\section{Variable heat capacity of the gap in the junction-voltage law}
\label{app:gapheat}

A band gap of the form $K_3+K_2T+K_1T\ln T$ makes $-T\,d^2E_g/dT^2$ independent of temperature. If this quantity has a nonzero slope at the reference temperature, the junction voltage gains a correction whose leading term is cubic in the distance from that temperature. The correction is derived below and evaluated for a model silicon bandgap reference.

\subsection{Where the assumption enters}

Let $k$ be the Boltzmann constant and $e>0$ the elementary charge. The carriers are nondegenerate, and the bands are parabolic with temperature-independent masses. The law of mass action then reads $np=n_i^2$ in equilibrium, with
\begin{equation}
n_i^2=A\,T^3\exp\!\left[-\frac{E_g(T)}{kT}\right],
\label{eq:ni}
\end{equation}
where $A$ does not depend on temperature. The junction injects minority carriers into a short neutral base of fixed width and fixed, fully ionised doping. Its saturation current $I_s$ is proportional to $\mathcal{D}n_i^2$, where the minority diffusion coefficient follows $\mathcal{D}\propto T^{s}$. Hence
\begin{equation}
I_s=B\,T^{\gamma}\exp\!\left[-\frac{E_g(T)}{kT}\right],\qquad \gamma=3+s,
\label{eq:is}
\end{equation}
with constant $B$. The forward current is taken as $I=I_s\exp(eV/kT)$, and the bias circuit imposes $I\propto T^m$.

The logarithmic gap is
\begin{equation}
E_g(T)=K_3+K_2T+K_1T\ln(T/T_u),\qquad T_u=1\ \mathrm{K}.
\label{eq:loggap}
\end{equation}
Inserted in \eqref{eq:ni}, it gives
\begin{equation}
n_i^2=A\,e^{-K_2/k}\,T_u^{K_1/k}\;T^{\,3-K_1/k}\,e^{-K_3/kT}.
\label{eq:nipower}
\end{equation}
The saturation current is therefore proportional to $T^\eta\exp(-eV_{g0}/kT)$, with
\begin{equation}
\eta=\gamma-\frac{K_1}{k},\qquad V_{g0}=\frac{K_3}{e}.
\label{eq:eta}
\end{equation}
Solving the current law for $V$ and fixing the constant by $V(T_0)=V_0$ yields
\begin{equation}
V(T)=V_{g0}-(V_{g0}-V_0)\frac{T}{T_0}-(\eta-m)\frac{kT}{e}\ln\frac{T}{T_0}.
\label{eq:v}
\end{equation}

A bandgap reference adds a voltage $pT$ to $V$. The coefficient is trimmed so that the output $U=V+pT$ has zero slope at $T_0$, which requires $p=-V'(T_0)$. From \eqref{eq:v},
\begin{equation}
U_L(T)=V_{g0}+(\eta-m)\frac{kT}{e}\left(1-\ln\frac{T}{T_0}\right),
\label{eq:ul}
\end{equation}
where the subscript $L$ marks the logarithmic gap. The voltage $V_0$ has dropped out.

The assumption takes a thermodynamic form when two derivatives at fixed pressure are named:
\begin{equation}
S(T)=-\frac{dE_g}{dT},\qquad C(T)=T\frac{dS}{dT}=-T\frac{d^2E_g}{dT^2}.
\label{eq:sc}
\end{equation}
With $E_g$ read as the Gibbs energy of forming an electron--hole pair at the band edges, $S$ is the entropy and $C$ the heat capacity of that formation. The gap \eqref{eq:loggap} has $C=-K_1$. Conversely, a constant $C$ integrated twice returns \eqref{eq:loggap}. The logarithmic gap and a constant heat capacity of the gap are thus the same assumption. It enters between \eqref{eq:ni} and \eqref{eq:nipower}, where it turns the temperature dependence of the gap into a shift of a power of $T$.

\subsection{The first correction}

Let $E_g(T)$ now be any smooth gap, and let a subscript 0 denote a value at $T_0$. Choose the logarithmic gap $E_L$ that has the same value, slope and curvature at $T_0$. Its parameters are
\begin{equation}
K_1=-C_0,\qquad K_3=E_{g,0}+T_0S_0-T_0C_0 .
\label{eq:match}
\end{equation}
The difference $\Delta=E_g-E_L$ obeys $\Delta(T_0)=\Delta'(T_0)=0$ and $\Delta''(T)=-[C(T)-C_0]/T$. Two integrations give
\begin{equation}
\Delta(T)=-\int_{T_0}^{T}(T-\tau)\,\frac{C(\tau)-C_0}{\tau}\,d\tau .
\label{eq:delta}
\end{equation}

At each temperature the current law contains the gap as the additive term $E_g/e$ in $V$. Since $\Delta(T_0)=0$, the condition $V(T_0)=V_0$ is unaffected. Since $\Delta'(T_0)=0$, the trimmed coefficient $p$ is unaffected too. Therefore
\begin{equation}
U(T)=U_L(T)+\frac{\Delta(T)}{e}
\label{eq:uexact}
\end{equation}
holds under the remaining premises without an expansion.

The first step beyond a constant heat capacity is $C(\tau)=C_0+C_0'(\tau-T_0)$, with $C_0'=dC/dT$ at $T_0$. The integral in \eqref{eq:delta} is then elementary:
\begin{equation}
\Delta_1(T)=-C_0'\left[\frac{T^2-T_0^2}{2}-T_0T\ln\frac{T}{T_0}\right].
\label{eq:d1}
\end{equation}
This adds a term $-C_0'T^2/2$ to the gap and changes its constant and its $T\ln T$ coefficient. The exponential in \eqref{eq:is} acquires the factor $\exp(C_0'T/2k)$, so for $C_0'\neq0$ the saturation current is no longer a power of $T$ times $\exp(-\mathrm{const}/T)$.

The bracket in \eqref{eq:d1} vanishes at $T_0$. Its derivative, $T-T_0-T_0\ln(T/T_0)$, is nonnegative because $\ln x\le x-1$. The bracket thus has the sign of $T-T_0$. With $u=(T-T_0)/T_0$, the expansions about $T_0$ are
\begin{align}
U_L(T)-U_L(T_0)&=-(\eta-m)\frac{kT_0}{e}\left(\frac{u^2}{2}-\frac{u^3}{6}+\dots\right),
\label{eq:bow}\\
\frac{\Delta_1(T)}{e}&=-\frac{C_0'T_0^2}{e}\left(\frac{u^3}{6}+\dots\right).
\label{eq:cubic}
\end{align}
The correction leaves the quadratic bow of the output unchanged and alters its cubic part. For $\eta\neq m$, the ratio of the added cubic coefficient to the one already present in \eqref{eq:bow} is
\begin{equation}
\rho=-\frac{T_0C_0'}{(\eta-m)k}.
\label{eq:rho}
\end{equation}

For given $E_{g,0}$ and $S_0$, the output at $T_0$ does not depend on $C_0$. Equations \eqref{eq:eta}, \eqref{eq:ul} and \eqref{eq:match} combine to
\begin{equation}
eU(T_0)=E_{g,0}+T_0S_0+(\gamma-m)kT_0,
\label{eq:u0}
\end{equation}
because $-T_0C_0$ from $K_3$ cancels $+T_0C_0$ from $\eta$.

\subsection{Size in a silicon bandgap reference}

The reference temperature is $T_0=300$ K. The gap there is $E_{g,0}=1.12$ eV, a compiled value for silicon (Wing, 2021). Its temperature dependence is modelled by coupling to one oscillator of characteristic temperature $\theta$:
\begin{equation}
E_g(T)=E_z-\frac{a\theta}{e^{\theta/T}-1}.
\label{eq:einstein}
\end{equation}
Here $E_z$ is the model's gap at zero temperature, and $-a$ is the slope approached for $T\gg\theta$. The assumed parameters are $a=0.3$ meV/K, $\theta=400$ K and the diffusion exponent $s=-0.5$. The bias current is proportional to absolute temperature, so $m=1$. The voltages that follow belong to this model.

With $y=\theta/2T$, $f=y^2/\sinh^2y$ and $g=y\coth y$, differentiation of \eqref{eq:einstein} gives
\begin{align}
S&=af,\qquad C=2af(g-1),
\label{eq:cmodel}\\
T\frac{dC}{dT}&=2af\left[2(g-1)^2-g+f\right].
\label{eq:cprime}
\end{align}
At $T_0$ these yield $C_0=0.866\,k$ and $T_0C_0'=-1.43\,k$. The heat capacity of the gap falls with rising temperature there. The exponent in \eqref{eq:eta} is $\eta=3.37$, and the output \eqref{eq:u0} is $U(T_0)=1.237$ V. For an assumed junction voltage $V_0=0.65$ V, the added voltage has the coefficient $p=[U(T_0)-V_0]/T_0=1.96$ mV/K.

Table~\ref{tab:gapheat} compares the output change for the logarithmic gap with the first correction \eqref{eq:d1} and with the full correction \eqref{eq:delta} for the model gap.

\begin{table}[h]
\centering
\caption{Output change and gap corrections of the model reference, in $\mu$V.}
\label{tab:gapheat}
\begin{tabular}{cccc}
\hline
$T$ (K) & $U_L(T)-U_L(T_0)$ & $\Delta_1/e$ & $\Delta/e$ \\
\hline
240 & $-1314.2$ & $-55.1$ & $-62.1$ \\
270 & $-316.6$ & $-6.5$ & $-6.9$ \\
330 & $-296.1$ & $5.9$ & $5.6$ \\
360 & $-1149.1$ & $45.0$ & $40.5$ \\
\hline
\end{tabular}
\end{table}

The first correction lowers the output on the cold side and raises it on the hot side, as $C_0'<0$ requires. Its magnitude is 4.2\% of the output change at 240 K and 3.9\% at 360 K. It differs from the full correction by 11\% and 11\% of the latter at these two temperatures.

The difference between the hot and the cold end weighs the correction differently. The two outer temperatures lie equally far from $T_0$, so the quadratic bow cancels in $U(360\ \mathrm{K})-U(240\ \mathrm{K})$. The logarithmic gap predicts $165.1$ $\mu$V for this difference. The first correction adds $100.1$ $\mu$V, and the full correction adds $102.6$ $\mu$V. The ratio of cubic coefficients from \eqref{eq:rho} is $\rho=0.606$. A correction that is a small fraction of the bow is thus a large fraction of the asymmetry.

\subsection{Consequences for the fitted parameters}

With a variable heat capacity, $K_3$ and $\eta$ depend on the temperature at which the logarithmic gap is matched. Differentiation of \eqref{eq:match} and \eqref{eq:eta} gives
\begin{equation}
\frac{dK_3}{dT_0}=-T_0C_0',\qquad \frac{d\eta}{dT_0}=\frac{C_0'}{k}.
\label{eq:drift}
\end{equation}
To first order, raising $T_0$ by 10 K changes $K_3$ by $1.24$ meV and $\eta$ by $-0.0478$ in the model. The two parameters move in opposite directions, so a value of $V_{g0}$ has to be paired with the $\eta$ obtained at the same $T_0$.

Nor is $K_3$ the gap at zero temperature. It is the limit of $E_L$ as $T\to0$ and equals 1.175 eV here, whereas the model gap \eqref{eq:einstein} tends to $E_z=1.163$ eV. The difference is the full correction $\Delta$ extrapolated to $T=0$ with opposite sign.

The model also shows how the correction depends on the oscillator. At fixed $\theta$, $T_0$ and $T$, both $\Delta_1$ and $\Delta$ are proportional to $a$. For $T\gg\theta$, \eqref{eq:cmodel} and \eqref{eq:cprime} reduce to
\begin{equation}
C\simeq\frac{a\theta^2}{6T^2},\qquad \frac{T}{C}\frac{dC}{dT}\to-2 .
\label{eq:hight}
\end{equation}
The heat capacity of the gap tends to zero in this limit, but its relative variation does not. The correction then shrinks together with the logarithmic term it corrects.

On the low-temperature side, the bracket in \eqref{eq:cprime} changes sign at $y=1.74$, which corresponds to $T=115$ K for the assumed $\theta$. For a reference trimmed at that temperature, $C_0'=0$ and the first correction \eqref{eq:d1} vanishes. The departure from the logarithmic gap then begins with the second derivative of $C$, which enters \eqref{eq:delta} at fourth order in $T-T_0$.

How well do a constant and a linear heat capacity represent that of the model gap? The figure shows $C/k$ against temperature for $a=0.3$ meV/K and $\theta=400$ K, together with the constant and the linear form matched at $T_0=300$ K. The linear form follows the falling curve near $T_0$, where the constant merely crosses it, but it misses the maximum at 115 K and the decline below it.

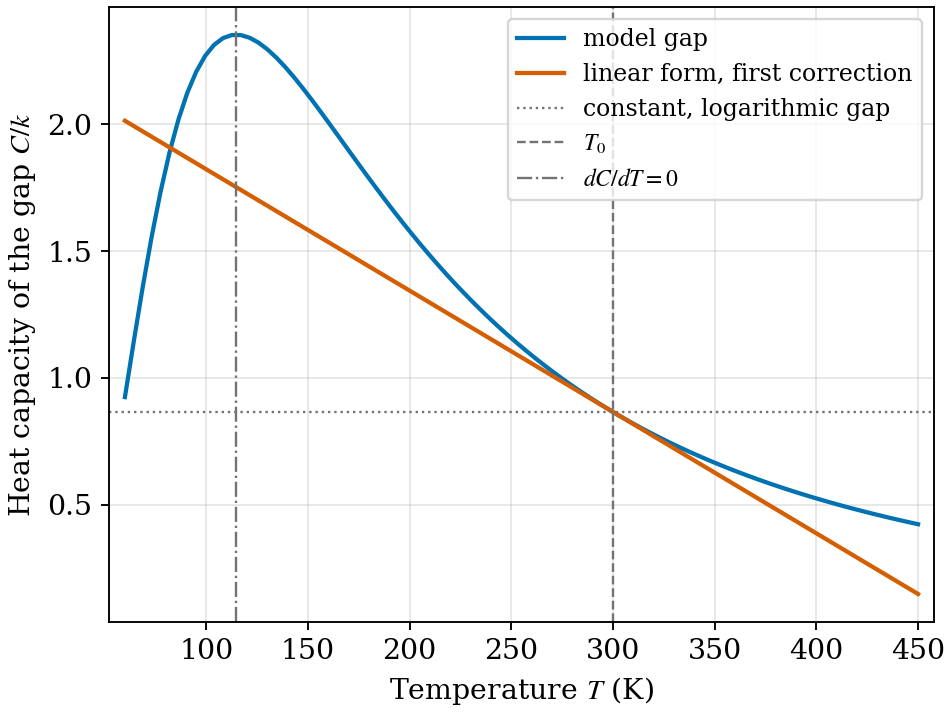

